# Uncoupled, coupled and geometric polarizabilities of a closed shell

## Conventions

A closed-shell system with fixed nuclei is described by restricted Hartree–Fock theory in a finite, real, field-independent basis. The canonical zero-field orbitals $\phi_p$ are real and orthonormal, with energies $\epsilon_p$. The indices $i,j$ label doubly occupied orbitals, $a,b$ virtual orbitals, and $p,q,r,s$ any orbitals. Every gap $\Delta_{ai}=\epsilon_a-\epsilon_i$ is taken to be positive. Units are SI, $e>0$ is the elementary charge, and

$$(pq|rs)=\iint \phi_p(1)\phi_q(1)\,\frac{e^2}{4\pi\varepsilon_0 r_{12}}\,\phi_r(2)\phi_s(2)\,d^3r_1\,d^3r_2 .$$

A static uniform field $F$ along $x$ adds $-F\hat\mu$ to the one-electron Hamiltonian $h$, where $\hat\mu=-ex$. With the spin-summed density matrix $P$, the electronic energy and the Fock matrix $f_{pq}=\partial E/\partial P_{pq}$ are

$$E=\sum_{pq}P_{pq}(h_{pq}-F\mu_{pq})+\tfrac12\sum_{pqrs}P_{pq}P_{rs}\left[(pq|rs)-\tfrac12(pr|qs)\right],$$

$$f_{pq}=h_{pq}-F\mu_{pq}+\sum_{rs}P_{rs}\left[(pq|rs)-\tfrac12(pr|qs)\right]. \tag{1}$$

At zero field $P_{ij}=2\delta_{ij}$, the other elements of $P$ vanish, and $f_{pq}=\epsilon_p\delta_{pq}$. The orbitals are self-consistent when $f$ has no element between an occupied and a virtual orbital. The polarizability is $\alpha=d\langle\mu\rangle/dF$ at $F=0$, with $\langle\mu\rangle=\sum_{pq}P_{pq}\mu_{pq}$. The elements $\mu_{ai}$ form a column vector $\boldsymbol\mu$ with one entry for each orbital pair $ai$, and we take $\boldsymbol\mu\neq0$.

## Problem 1. The uncoupled polarizability

Express $\alpha$ through the first-order mixing of virtual into occupied orbitals. Evaluate it when the two-electron part of the Fock matrix is frozen at its zero-field value.

**Solution.** Rotations among the occupied orbitals leave $P$ unchanged, and so do rotations among the virtual ones. It is therefore sufficient to write

$$\phi_i'=\phi_i+F\sum_a u_{ai}\phi_a,\qquad \phi_a'=\phi_a-F\sum_i u_{ai}\phi_i ,$$

where the opposite signs keep the orbitals orthonormal to first order. Each occupied orbital holds two electrons, so the first-order density matrix has the elements

$$P^{(1)}_{ai}=P^{(1)}_{ia}=2u_{ai}$$

and vanishing occupied–occupied and virtual–virtual blocks. The two off-diagonal blocks contribute equally to the dipole moment, which gives

$$\alpha=4\sum_{ai}\mu_{ai}u_{ai}=4\,\boldsymbol\mu^T\mathbf u . \tag{2}$$

Now expand $f=f^{(0)}+Ff^{(1)}+\dots$ and require $\langle\phi_a'|f|\phi_i'\rangle=0$. At first order the change of $\phi_i$ contributes $\epsilon_au_{ai}$ and the change of $\phi_a$ contributes $-\epsilon_iu_{ai}$, so that

$$\Delta_{ai}\,u_{ai}+f^{(1)}_{ai}=0 . \tag{3}$$

With the two-electron part frozen, $f^{(1)}_{ai}=-\mu_{ai}$. Let $D$ be the diagonal matrix of the gaps. The solution is $\mathbf u_0=D^{-1}\boldsymbol\mu$, and (2) gives the **uncoupled polarizability**

$$\alpha_0=4\,\boldsymbol\mu^TD^{-1}\boldsymbol\mu=4\sum_{ai}\frac{\mu_{ai}^2}{\epsilon_a-\epsilon_i}>0 . \tag{4}$$

## Problem 2. The coupled polarizability

(a) Let the two-electron part of the Fock matrix respond, and show that $\alpha=4\boldsymbol\mu^T(A+B)^{-1}\boldsymbol\mu$, where

$$A_{ai,bj}=\Delta_{ai}\delta_{ab}\delta_{ij}+2(ai|bj)-(ab|ij),\qquad B_{ai,bj}=2(ai|bj)-(aj|bi),$$

and $A+B$ is invertible. (b) Relate $A+B$ to the curvature of the energy.

**Solution.** (a) Insert $P^{(1)}$ into (1). The sum over $rs$ runs over the two blocks $bj$ and $jb$, each with the value $2u_{bj}$. For real orbitals the two Coulomb integrals are equal, while the two exchange integrals are $(ab|ij)$ and $(aj|bi)$. Hence

$$f^{(1)}_{ai}=-\mu_{ai}+\sum_{bj}W_{ai,bj}\,u_{bj},\qquad W_{ai,bj}=4(ai|bj)-(ab|ij)-(aj|bi). \tag{5}$$

Each of the three integrals is unchanged when the pairs $ai$ and $bj$ are interchanged, so the coupling matrix $W$ is symmetric. Adding the definitions of $A$ and $B$ shows that $A+B=D+W$. Equation (3) becomes the coupled-perturbed Hartree–Fock equation $(A+B)\mathbf u=\boldsymbol\mu$, and (2) gives the **coupled polarizability**

$$\alpha=4\,\boldsymbol\mu^T(A+B)^{-1}\boldsymbol\mu . \tag{6}$$

Setting $W=0$ recovers (4).

(b) Replace $Fu_{ai}$ by arbitrary small rotation amplitudes $\kappa_{ai}$. By the same algebra, the Fock element between the rotated orbitals is $f_{ai}=[(A+B)\boldsymbol\kappa-F\boldsymbol\mu]_{ai}$ to first order in $\boldsymbol\kappa$ and $F$. A further rotation $d\boldsymbol\kappa$ changes both off-diagonal blocks of $P$ by $2\,d\boldsymbol\kappa$, so $dE=4\sum_{ai}f_{ai}\,d\kappa_{ai}$. Integration from $\boldsymbol\kappa=0$ gives, through second order,

$$E=E_0-F\langle\mu\rangle_0+2\,\boldsymbol\kappa^T(A+B)\boldsymbol\kappa-4F\,\boldsymbol\mu^T\boldsymbol\kappa , \tag{7}$$

where $E_0$ and $\langle\mu\rangle_0$ are the zero-field energy and dipole moment. Thus $4(A+B)$ is the Hessian of the energy with respect to real closed-shell rotations.

From here on we take $A+B$ to be positive definite, so that the zero-field solution is a minimum with respect to these rotations. The last two terms of (7) are then smallest at $\boldsymbol\kappa=F\mathbf u$, where their sum is $-\tfrac12\alpha F^2$.

## Problem 3. The coupling series

Expand (6) in powers of $W$, and find the condition under which the series converges.

**Solution.** Write the coupled equation as $\mathbf u=D^{-1}(\boldsymbol\mu-W\mathbf u)$ and iterate it, starting from $\mathbf u_0$. Each iteration adds one power of $W$, and after $n$ iterations (2) gives $\alpha_0+\alpha_1+\dots+\alpha_n$, with

$$\alpha_n=4(-1)^n\boldsymbol\mu^TD^{-1}(WD^{-1})^n\boldsymbol\mu .$$

In particular, the first-order coupling correction is

$$\alpha_1=-4\,\mathbf u_0^TW\mathbf u_0=-4\sum_{ai,bj}\frac{\mu_{ai}W_{ai,bj}\,\mu_{bj}}{\Delta_{ai}\Delta_{bj}} . \tag{8}$$

To sum the series, introduce the dimensionless symmetric matrix $Q=D^{-1/2}WD^{-1/2}$, with eigenvalues $\eta_k$ and orthonormal eigenvectors $\mathbf v_k$. Since

$$A+B=D^{1/2}(1+Q)D^{1/2}$$

is positive definite, every $\eta_k$ exceeds $-1$. Define the weights

$$w_k=\frac{4}{\alpha_0}\left(\mathbf v_k^TD^{-1/2}\boldsymbol\mu\right)^2\ge0 .$$

They add up to 1 by (4) and the completeness of the eigenvectors. Expanding $D^{-1/2}\boldsymbol\mu$ in these eigenvectors gives

$$\alpha_n=\alpha_0\sum_kw_k(-\eta_k)^n,\qquad \alpha=\alpha_0\sum_k\frac{w_k}{1+\eta_k}. \tag{9}$$

The coupling series is therefore a weighted sum of geometric series, one for each eigenvector. If $|\eta_k|<1$ for every $k$ of nonzero weight, each of them converges and the total is $\alpha$. If one such eigenvalue has $\eta_k\ge1$, every even-order term is at least $\alpha_0w_k$, so the terms do not tend to zero and the series diverges. The coupled value in (9) is finite in both cases.

## Problem 4. The geometric approximation

Continue the series as if all successive terms had the ratio $\alpha_1/\alpha_0$. The sum formula of the geometric series then defines the **geometric approximation**

$$\alpha_g=\frac{\alpha_0}{1-\alpha_1/\alpha_0}. \tag{10}$$

(a) Obtain (10) from the energy (7), without summing a series. (b) Prove that $\alpha_0+\alpha_1\le\alpha_g\le\alpha$, and find when $\alpha_g=\alpha$.

**Solution.** (a) Keep the direction of the uncoupled response and vary its amplitude: $\boldsymbol\kappa=cF\mathbf u_0$. Equations (4) and (8) give

$$4\,\boldsymbol\mu^T\mathbf u_0=\alpha_0,\qquad 4\,\mathbf u_0^T(A+B)\mathbf u_0=\alpha_0-\alpha_1>0 ,$$

where the inequality follows from positive definiteness. The second-order part of (7) is then

$$E^{(2)}(c)=F^2\left[\tfrac12c^2(\alpha_0-\alpha_1)-c\,\alpha_0\right].$$

Its minimum lies at $c=\alpha_0/(\alpha_0-\alpha_1)$ and has the value

$$E^{(2)}_{\min}=-\frac{F^2}{2}\,\frac{\alpha_0^2}{\alpha_0-\alpha_1}=-\tfrac12\alpha_gF^2 .$$

Thus $\alpha_g$ is the polarizability of the optimally scaled uncoupled response. It is finite and positive whether or not the coupling series converges.

(b) Let $\bar\eta=\sum_kw_k\eta_k$ be the weighted mean eigenvalue, which exceeds $-1$. By (9), $\alpha_1=-\bar\eta\,\alpha_0$ and $\alpha_g=\alpha_0/(1+\bar\eta)$. It follows that

$$\alpha_g-(\alpha_0+\alpha_1)=\alpha_0\,\frac{\bar\eta^2}{1+\bar\eta}\ge0 .$$

For the second inequality use the identity

$$\frac1{1+\eta}=\frac1{1+\bar\eta}-\frac{\eta-\bar\eta}{(1+\bar\eta)^2}+\frac{(\eta-\bar\eta)^2}{(1+\bar\eta)^2(1+\eta)} .$$

Set $\eta=\eta_k$, multiply by $\alpha_0w_k$ and sum over $k$. The middle term sums to zero by the definition of $\bar\eta$, which leaves

$$\alpha-\alpha_g=\frac{\alpha_0}{(1+\bar\eta)^2}\sum_k w_k\,\frac{(\eta_k-\bar\eta)^2}{1+\eta_k}\ge0 . \tag{11}$$

No term of this sum is negative. Hence $\alpha_g=\alpha$ if and only if all eigenvalues of nonzero weight coincide, that is, if and only if $D^{-1/2}\boldsymbol\mu$ is an eigenvector of $Q$.

## Problem 5. One orbital pair, and two

(a) Evaluate $\alpha_0$, $\alpha_1$, $\alpha$ and $\alpha_g$ for one occupied orbital $i$ and one virtual orbital $a$. Use the gap $\Delta=\epsilon_a-\epsilon_i$, the Coulomb integral $J=(aa|ii)$ and the exchange integral $X=(ai|ai)$.

(b) Test whether $\alpha_g=\alpha$ carries over to two pairs. Assume a model with equal gaps $\Delta$, the dipole vector $\boldsymbol\mu=(m,0)^T$, and a coupling matrix with zero diagonal and off-diagonal element $g$, where $0<|g|<\Delta$.

**Solution.** (a) All matrices reduce to numbers. With $b=a$ and $j=i$, the three integrals in (5) are $X$, $J$ and $X$, so

$$W=4X-J-X=3X-J .$$

There is a single eigenvalue, of weight 1:

$$\eta=\frac{3X-J}{\Delta}.$$

Equations (4), (8) and (6) give

$$\alpha_0=\frac{4\mu_{ai}^2}{\Delta},\qquad \alpha_1=-\eta\,\alpha_0,\qquad \alpha=\frac{4\mu_{ai}^2}{\Delta+3X-J}.$$

Dividing the numerator and denominator of $\alpha$ by $\Delta$ yields

$$\boxed{\;\alpha=\frac{\alpha_0}{1+\dfrac{3X-J}{\epsilon_a-\epsilon_i}}=\frac{\alpha_0}{1-\alpha_1/\alpha_0}=\alpha_g\;} \tag{12}$$

For one pair the geometric approximation therefore reproduces the coupled Hartree–Fock polarizability exactly, under the premise $\Delta+3X-J>0$. The coupling raises the polarizability when $J>3X$ and lowers it when $J<3X$.

The terms of the coupling series are $\alpha_n=\alpha_0(-\eta)^n$, and its partial sums are

$$\sum_{l=0}^{n}\alpha_l=\alpha\left[1-(-\eta)^{n+1}\right]. \tag{13}$$

They converge to $\alpha$ for $|\eta|<1$, whereas (12) holds for every $\eta>-1$.

(b) The eigenvectors of $Q$ are $(1,\pm1)^T/\sqrt2$, with eigenvalues $\pm g/\Delta$ and weights $\tfrac12$. Hence $\bar\eta=0$, $\alpha_1=0$ and $\alpha_g=\alpha_0=4m^2/\Delta$. Equation (9), however, gives

$$\alpha=\frac{\alpha_0}{2}\left[\frac1{1+g/\Delta}+\frac1{1-g/\Delta}\right]=\frac{\alpha_0}{1-g^2/\Delta^2}>\alpha_g .$$

Two different eigenvalues carry weight, so the inequality (11) is strict. The equality in (12) does not extend to two pairs in general.

## Problem 6. The π electrons of ethylene: orbitals and integrals

The Pariser–Parr–Pople (PPP) model of ethylene has two π electrons in two orthonormal carbon orbitals, $\chi_1$ at $x=-d/2$ and $\chi_2$ at $x=+d/2$, outside a frozen σ frame. Its one-electron elements are $h_{11}=h_{22}=h_0$, which includes the attraction of both cores, and $h_{12}=-t$ with $t>0$. Zero differential overlap is assumed: the product $\chi_1\chi_2$ is dropped from two-electron and dipole integrals. The remaining integrals are

$$(11|11)=(22|22)=\gamma_0,\qquad (11|22)=(22|11)=\gamma_1,\qquad \mu_{11}=-\mu_{22}=\frac{ed}{2},$$

with $\gamma_0>\gamma_1\ge0$. Find the self-consistent orbitals and the quantities $\Delta$, $J$, $X$ and $\mu_{ai}$.

**Solution.** Try the bonding and antibonding combinations

$$\phi_i=\frac{\chi_1+\chi_2}{\sqrt2},\qquad \phi_a=\frac{\chi_1-\chi_2}{\sqrt2}.$$

With $\phi_i$ doubly occupied, all four elements of $P$ in the site basis equal 1. Equation (1) has the same form in any real orthonormal basis, and at zero field it gives

$$f_{11}=f_{22}=h_0+\tfrac12\gamma_0+\gamma_1,\qquad f_{12}=-t-\tfrac12\gamma_1 .$$

A symmetric $2\times2$ matrix with equal diagonal elements has the two trial orbitals as eigenvectors, with eigenvalues $f_{11}\pm f_{12}$. The trial orbitals are therefore self-consistent, and $\phi_i$ is the lower one because $f_{12}<0$. The gap is

$$\Delta=-2f_{12}=2t+\gamma_1 .$$

Under zero differential overlap the orbital products are

$$\phi_i^2=\phi_a^2=\tfrac12(\chi_1^2+\chi_2^2),\qquad \phi_a\phi_i=\tfrac12(\chi_1^2-\chi_2^2).$$

Inserting them into the integrals gives

$$J=\frac{\gamma_0+\gamma_1}{2},\qquad X=\frac{\gamma_0-\gamma_1}{2},\qquad \mu_{ai}=\frac{\mu_{11}-\mu_{22}}{2}=\frac{ed}{2}.$$

## Problem 7. The polarizability along the bond

(a) Find the uncoupled, coupled and geometric polarizabilities of this model, and the condition for convergence of its coupling series. (b) Check the coupled value by minimizing the Hartree–Fock energy in a finite field.

**Solution.** (a) The model has one orbital pair, so Problem 5(a) applies, with

$$3X-J=\gamma_0-2\gamma_1,\qquad A+B=2t+\gamma_0-\gamma_1,\qquad \eta=\frac{\gamma_0-2\gamma_1}{2t+\gamma_1}.$$

The premise $A+B>0$ is met because $t>0$ and $\gamma_0>\gamma_1$. Since $4\mu_{ai}^2=e^2d^2$,

$$\alpha_0=\frac{e^2d^2}{2t+\gamma_1},\qquad \alpha_1=-\frac{e^2d^2(\gamma_0-2\gamma_1)}{(2t+\gamma_1)^2},\qquad \alpha_g=\alpha=\frac{e^2d^2}{2t+\gamma_0-\gamma_1}. \tag{14}$$

The uncoupled value is independent of the on-site repulsion $\gamma_0$, which enters through the coupling. The coupled value exceeds the uncoupled one when $\gamma_1>\gamma_0/2$. As $\eta>-1$ is already assured, the series converges when $\eta<1$, that is, when $\gamma_0<2t+3\gamma_1$.

(b) Place both electrons in the normalized orbital

$$\phi=\phi_i\cos\theta+\phi_a\sin\theta=c_1\chi_1+c_2\chi_2 .$$

The energy of this determinant is

$$E=2h_0-4t\,c_1c_2+\gamma_0(c_1^4+c_2^4)+2\gamma_1c_1^2c_2^2-edF\,(c_1^2-c_2^2).$$

Define $z=c_1^2-c_2^2=\sin2\theta$. The site populations are then $1\pm z$ and the dipole moment is $edz$. For given $z$ the lower energy belongs to $c_1c_2\ge0$, so $2c_1c_2=\sqrt{1-z^2}$ and

$$E(z)=2h_0+\frac{\gamma_0+\gamma_1}{2}-2t\sqrt{1-z^2}+\frac{\gamma_0-\gamma_1}{2}\,z^2-edFz .$$

The second derivative, $2t(1-z^2)^{-3/2}+\gamma_0-\gamma_1$, is positive for $|z|<1$. The minimum is therefore the unique root of

$$\frac{2t\,z}{\sqrt{1-z^2}}+(\gamma_0-\gamma_1)\,z=edF . \tag{15}$$

To first order in the field, $z=edF/(2t+\gamma_0-\gamma_1)$, and the dipole moment $edz$ reproduces $\alpha$ in (14). The form of $E(z)$ identifies the two parts of the denominator: $2t$ comes from the loss of bonding energy, and $\gamma_0-\gamma_1$ from the added repulsion when charge moves onto one carbon atom.

## Problem 8. Numerical application

Assume the model parameters $t$ = 2.5 eV, $\gamma_0$ = 11 eV and $d$ = 1.35 Å. Assume also the Ohno form of the intersite repulsion,

$$\gamma_1=\frac{\gamma_0}{\sqrt{1+\left(4\pi\varepsilon_0\gamma_0d/e^2\right)^2}} .$$

(a) Compute the polarizability volumes $\alpha'=\alpha/(4\pi\varepsilon_0)$ for this model and for its variant with $\gamma_1=0$. (b) Follow the partial sums of the coupling series in both cases. (c) For the Ohno form, check the result by solving (15) at $F$ = 0.1 V/nm.

**Solution.** (a) The formulas of Problems 6 and 7 give the following values, which belong to the assumed parameters.

| Quantity | Ohno form | $\gamma_1=0$ |
|---|---|---|
| $\gamma_1$ (eV) | 7.66 | 0 |
| $\Delta$ (eV) | 12.66 | 5.00 |
| $J$ (eV) | 9.33 | 5.50 |
| $X$ (eV) | 1.67 | 5.50 |
| $3X-J$ (eV) | -4.32 | 11.00 |
| $\eta$ | −0.341 | 2.20 |
| Uncoupled $\alpha_0'$ (Å³) | 2.07 | 5.25 |
| Correction $\alpha_1'$ (Å³) | 0.71 | -11.55 |
| Geometric $\alpha_g'$ (Å³) | 3.15 | 1.64 |
| Coupled $\alpha'$ (Å³) | 3.15 | 1.64 |

With the Ohno form $J>3X$, and the coupling raises the polarizability. With $\gamma_1=0$ the two integrals are equal, so $3X-J$ is positive and the coupling lowers it.

(b) The partial sums $\alpha_0'+\dots+\alpha_n'$, in Å³, are:

| $n$ | Ohno form | $\gamma_1=0$ |
|---|---|---|
| 0 | 2.07 | 5.25 |
| 1 | 2.78 | -6.30 |
| 2 | 3.02 | 19.11 |
| 3 | 3.10 | -36.78 |
| 4 | 3.13 | 86.17 |

With the Ohno form $-1<\eta<0$, so all terms are positive and the partial sums approach the coupled value from below. By (13), the uncoupled value falls short by 34 % and the first-order sum by 12 %. The shortfall first drops below 1 % at $n=4$.

With $\gamma_1=0$ one has $\eta>1$. The first-order sum is negative, and the partial sums alternate with growing magnitude. The geometric formula (10), built from the first two terms of this divergent series, still gives the coupled value, as (12) requires.

The partial sums (13) pass from one behavior to the other as $\gamma_1$ is varied, and the plot compares those for $n=0,1,2$ with $\alpha'=\alpha_g'$ at fixed $t$ = 2.5 eV, $\gamma_0$ = 11 eV and $d$ = 1.35 Å. All curves meet at $\gamma_1=\gamma_0/2$ = 5.5 eV, where the coupling vanishes; at larger $\gamma_1$ the sums approach the coupled value from below, and at smaller $\gamma_1$ they alternate around it. Below $\gamma_1=(\gamma_0-2t)/3$ = 2.0 eV, where $\eta$ passes 1, each further term increases the error, while the geometric value remains equal to the coupled one.

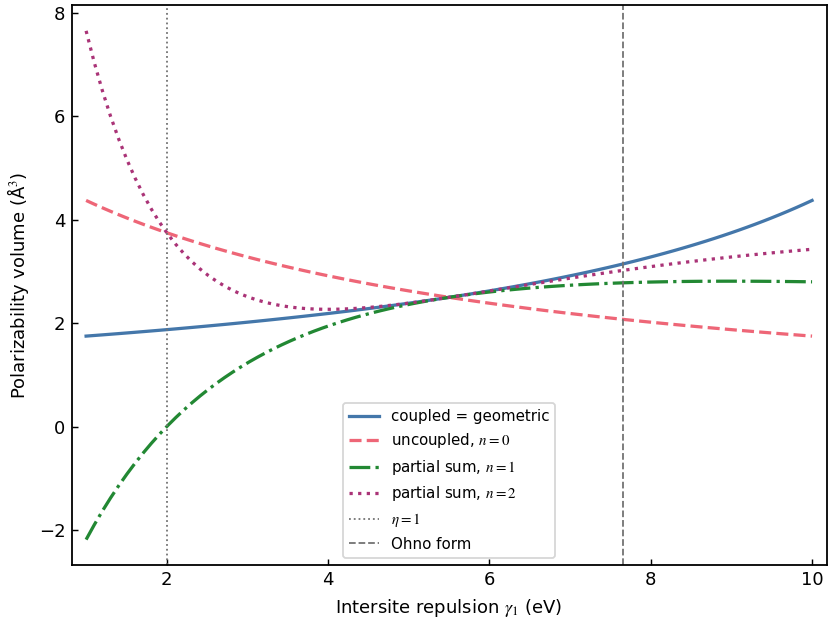

(c) The root of (15) is $z$ = 0.00162. The dipole moment divided by $4\pi\varepsilon_0F$ is then 3.15 Å³, in agreement with the coupled value.

For the π electrons of ethylene in the PPP model with the assumed parameters and the Ohno form, the uncoupled polarizability volume along the bond is thus 2.07 Å³. Self-consistency multiplies it by $1/(1+\eta)$ = 1.52, and the coupled and geometric values are both **3.15 Å³**.